\section{Slab thickness for the carbon line: working back from pilot data}

A silicon crystal contains substitutional carbon, which absorbs infrared light at 607 cm$^{-1}$. The silicon lattice absorbs at the same wavenumber. A thin slab gives the carbon little path on which to absorb, and a thick slab leaves little light to measure. This page infers both absorption coefficients from a short pilot run and turns them into the thickness at which the next slab should be cut.

\subsection{The data}

The values below were made for this exercise and are rounded as data are. All slabs are at the same room temperature. Two carbon-free reference slabs and one slab of the crystal under test were measured at 607 cm$^{-1}$.

\begin{center}
\begin{tabular}{lll}
\hline
Slab & Thickness (mm) & Transmittance (\%) \\
\hline
Reference 1 & $d_1 =$ 1.00 & $T_1 =$ 22.02 \\
Reference 2 & $d_2 =$ 3.00 & $T_2 =$ 4.45 \\
Test slab & $d_2 =$ 3.00 & 8 readings, listed below \\
\hline
\end{tabular}
\end{center}

The readings of the test slab, in \%, are 3.18, 3.01, 3.09, 3.22, 3.04, 3.11, 2.97 and 3.14. Every transmittance is rounded to the nearest 0.01 percentage points.

\textbf{Task.} Find the carbon absorption coefficient $\alpha_i$, the lattice absorption coefficient $\alpha_L$, the surface factor $T_0$ and the noise. From them find the thickness that gives the smallest relative error of $\alpha_i$, and find how the errors in the data affect that choice.

\subsection{Premises}

\begin{itemize}
\item Absorption coefficients refer to the natural logarithm, and light crosses each slab at normal incidence.
\item Light that has been reflected back inside a slab makes a negligible contribution to the signal. The two surfaces then contribute one constant factor $T_0$, the same for all slabs.
\item Test and reference slabs have the same $\alpha_L$.
\item Each reading of a test slab carries independent Gaussian noise with mean zero and standard deviation $\sigma$. This noise adds to the transmittance, and $\sigma$ does not depend on thickness.
\item The reference values are free of noise, so rounding is their sole error. The thicknesses are taken as exact until the gauge is examined below.
\end{itemize}

With these premises the transmittances of a reference slab and a test slab of thickness $d$ are
\begin{equation}
T_r(d)=T_0\,e^{-\alpha_L d},\qquad
T_s(d)=T_0\,e^{-(\alpha_i+\alpha_L)d}.
\end{equation}

\subsection{Inverting the data}

Dividing the two reference values removes $T_0$. Dividing reference 2 by the mean test reading $\bar T$ removes both $T_0$ and $\alpha_L$, because these two slabs have the same thickness. Hence
\begin{equation}
\alpha_L=\frac{\ln(T_1/T_2)}{d_2-d_1},\qquad
\alpha_i=\frac{\ln(T_2/\bar T)}{d_2},\qquad
T_0=T_1\,e^{\alpha_L d_1}.
\end{equation}
Three transmittances fix three unknowns, and each unknown follows in turn, so the solution is unique.

The noise comes from the scatter of the $N=$ 8 readings $t_k$:
\begin{equation}
\bar T=\frac1N\sum_{k=1}^{N}t_k,\qquad
s^2=\frac{1}{N-1}\sum_{k=1}^{N}(t_k-\bar T)^2 .
\end{equation}
The mean is 3.10 \%, and the estimate of $\sigma$ is $s=$ 0.085 percentage points.

The inversion gives $\alpha_L=$ 7.995 cm$^{-1}$, $\alpha_i=$ 1.210 cm$^{-1}$ and $T_0=$ 48.98 \%.

\subsection{From the coefficients to the best thickness}

Consider one reading $T_s$ of a test slab with thickness $d$, compared with a noise-free reference of the same thickness. Since $\alpha_i=\ln(T_r/T_s)/d$, a small error in $T_s$ changes $\alpha_i$ according to
\begin{equation}
\frac{\partial\alpha_i}{\partial T_s}=-\frac{1}{d\,T_s}.
\end{equation}
To first order in the noise, the relative standard deviation of $\alpha_i$ is therefore
\begin{equation}
\rho(d)=\frac{\sigma}{\alpha_i d\,T_s(d)}
=\frac{\sigma}{T_0}\,\frac{e^{(\alpha_i+\alpha_L)d}}{\alpha_i d}.
\end{equation}

Write $K=\alpha_i+\alpha_L$. The logarithmic derivative is
\begin{equation}
\frac{d\ln\rho}{dd}=K-\frac1d .
\end{equation}
It is negative for $d<1/K$ and positive for $d>1/K$. The relative error thus has a single minimum, at
\begin{equation}
d^*=\frac{1}{\alpha_i+\alpha_L},\qquad
\rho(d^*)=\frac{e\,\sigma K}{T_0\,\alpha_i},\qquad
T_s(d^*)=\frac{T_0}{e}.
\end{equation}

For the pilot data $K=$ 9.206 cm$^{-1}$ and
\begin{equation}
d^*=\text{1.086 mm}.
\end{equation}
The model predicts a transmittance of 18.0 \% for a test slab of this thickness.

\subsection{How errors in the data carry through}

\textbf{Noise.} The mean of $N$ independent readings has standard deviation $\sigma/\sqrt N$. Inserting $s$ for $\sigma$ gives, to first order,
\begin{equation}
u(\alpha_i)=\frac{s}{\sqrt N\,d_2\bar T},\qquad
u(d^*)=\frac{u(\alpha_i)}{K^2}.
\end{equation}
The second formula follows from $\partial d^*/\partial\alpha_i=-1/K^2$. The quantities $\alpha_L$ and $T_0$ come from the references alone, so this noise does not reach them.

\textbf{Rounding.} Each printed transmittance can be off by up to $h$, half the rounding step. The mean $\bar T$ can be off by the same amount at most. To find the effect on $d^*$, first write $K$ in terms of the data:
\begin{equation}
K=\frac{\ln(T_2/\bar T)}{d_2}+\frac{\ln(T_1/T_2)}{d_2-d_1}.
\end{equation}
The value $T_2$ enters twice, with opposite signs. Adding the magnitudes of the three first-order contributions gives the bound
\begin{equation}
|\delta K|\le h\left[\frac{1}{d_2\bar T}
+\left(\frac{1}{d_2-d_1}-\frac{1}{d_2}\right)\frac{1}{T_2}
+\frac{1}{(d_2-d_1)T_1}\right].
\end{equation}
This is smaller than the sum of the separate bounds on $\alpha_i$ and $\alpha_L$, because the error in $T_2$ partly cancels. The separate bounds follow in the same way:
\begin{equation}
|\delta\alpha_L|\le\frac{h}{d_2-d_1}\left(\frac1{T_1}+\frac1{T_2}\right),\qquad
|\delta\alpha_i|\le\frac{h}{d_2}\left(\frac1{T_2}+\frac1{\bar T}\right),
\end{equation}
\begin{equation}
\frac{|\delta T_0|}{T_0}\le\frac{h}{d_2-d_1}\left(\frac{d_2}{T_1}+\frac{d_1}{T_2}\right),\qquad
|\delta d^*|\le\frac{|\delta K|_{\max}}{K^2}.
\end{equation}

\begin{center}
\begin{tabular}{llll}
\hline
Quantity & Value & Noise (1 s.d.) & Rounding (bound) \\
\hline
$\alpha_L$ (cm$^{-1}$) & 7.995 & 0 & 0.0068 \\
$\alpha_i$ (cm$^{-1}$) & 1.210 & 0.0325 & 0.0091 \\
$K$ (cm$^{-1}$) & 9.206 & 0.0325 & 0.0084 \\
$T_0$ (\%) & 48.98 & 0 & 0.044 \\
$d^*$ (mm) & 1.086 & 0.0038 & 0.0010 \\
\hline
\end{tabular}
\end{center}

For $d^*$ the standard deviation from noise exceeds the rounding bound. The relative standard deviation of $\alpha_i$ is 2.7 \%, while that of $d^*$ is 0.35 \%. The relative standard deviation is smaller for $d^*$ because noise gives $K$ and $\alpha_i$ the same absolute error, and $K$ is larger than $\alpha_i$.

\textbf{Thickness gauge.} Suppose the gauge reads every thickness too large by the same factor $g$. Both inferred coefficients are then divided by $g$, and the inferred $d^*$ is multiplied by $g$. A slab cut to that reading on the same gauge has the correct true thickness, so the scale error cancels in the cut. It does not cancel in $\alpha_i$.

\textbf{Uncertainty of the noise estimate.} For Gaussian noise, $(N-1)s^2/\sigma^2$ follows a chi-square distribution with $N-1$ degrees of freedom, whose variance is $2(N-1)$. To first order the relative standard deviation of $s$ is therefore $1/\sqrt{2(N-1)}$, here 27 \%. Predicted values of $\rho$ inherit this uncertainty. The formula for $d^*$ does not contain $\sigma$.

\subsection{What a wrong thickness costs}

Let $x=Kd$ be the thickness in units of the true optimum. Dividing $\rho(d)$ by its minimum removes $\sigma$, $T_0$ and the factor $1/\alpha_i$:
\begin{equation}
P(x)=\frac{\rho(d)}{\rho(d^*)}=\frac{e^{x-1}}{x}
=1+\frac{(x-1)^2}{2}+O\big((x-1)^3\big).
\end{equation}
The linear term is absent, so a small error in $d^*$ affects the measurement in second order. If the next slab is cut at the inferred $d^*$, noise in the pilot data gives $x-1$ a standard deviation of $u(\alpha_i)/K$ to first order. The mean increase of the relative error is then
\begin{equation}
\langle P-1\rangle\approx\frac12\left(\frac{u(\alpha_i)}{K}\right)^2,
\end{equation}
which is 6.2 parts per million here.

The same function sets a cutting tolerance. With the inferred $K$, the relative error stays within 1.05 times its minimum for thicknesses from 0.781 mm to 1.46 mm.

\subsection{What the new slab gains}

The pilot slab has $x=Kd_2=$ 2.76, which gives $P=$ 2.11. In numbers, one reading determines $\alpha_i$ with a relative standard deviation of 7.6 \% on the pilot slab and 3.6 \% on a slab of thickness $d^*$. Averaging $N$ readings divides either value by $\sqrt N$. For equal relative error the pilot slab therefore needs $P^2=$ 4.44 times as many readings as the new one.

The relative error has a broad minimum at $d^*$ and rises on both sides, so that the pilot slab lies well up the thick side. The curve is $\rho(d)$ for one reading, with $\alpha_i=$ 1.210 cm$^{-1}$, $\alpha_L=$ 7.995 cm$^{-1}$ and $T_0=$ 48.98 \% held fixed, and with $s=$ 0.085 percentage points inserted for $\sigma$.

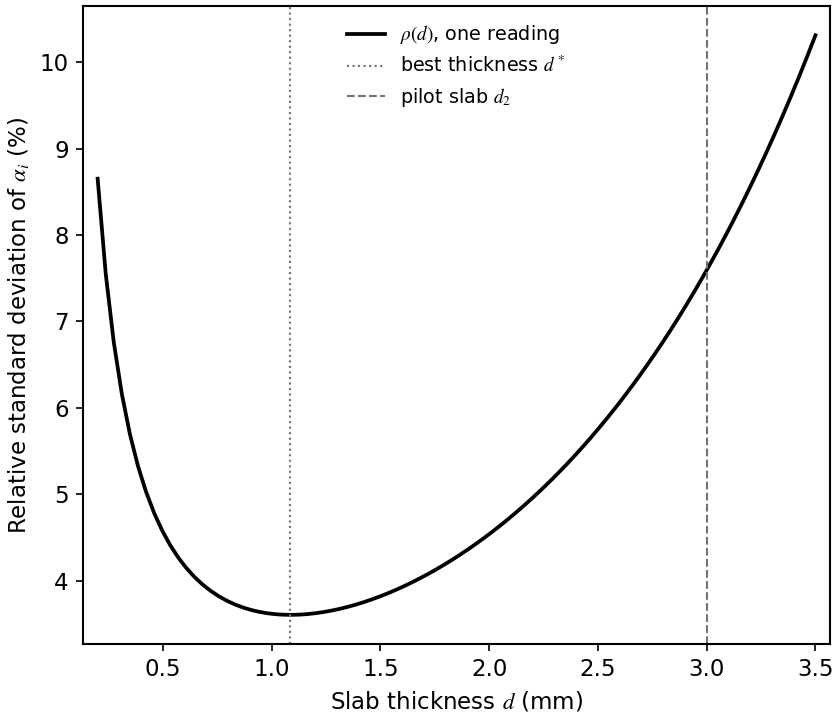

\subsection{One thickness for crystals with little carbon}

As $\alpha_i$ tends to zero, $d^*$ tends to $1/\alpha_L$, which is 1.25 mm for the inferred lattice absorption. Suppose every test slab is cut to this thickness, whatever its carbon content. With $r=\alpha_i/\alpha_L$ we have $x=1+r$, and the cost is
\begin{equation}
P=\frac{e^{r}}{1+r}.
\end{equation}
For the crystal of this exercise, $r=$ 0.151 and the relative error is 1.0 \% above its minimum. The common thickness lies within the cutting tolerance found above. Since $dP/dr=r\,e^r/(1+r)^2$ is positive for $r>0$, every crystal with less carbon absorption and the same $\alpha_L$ has a smaller cost.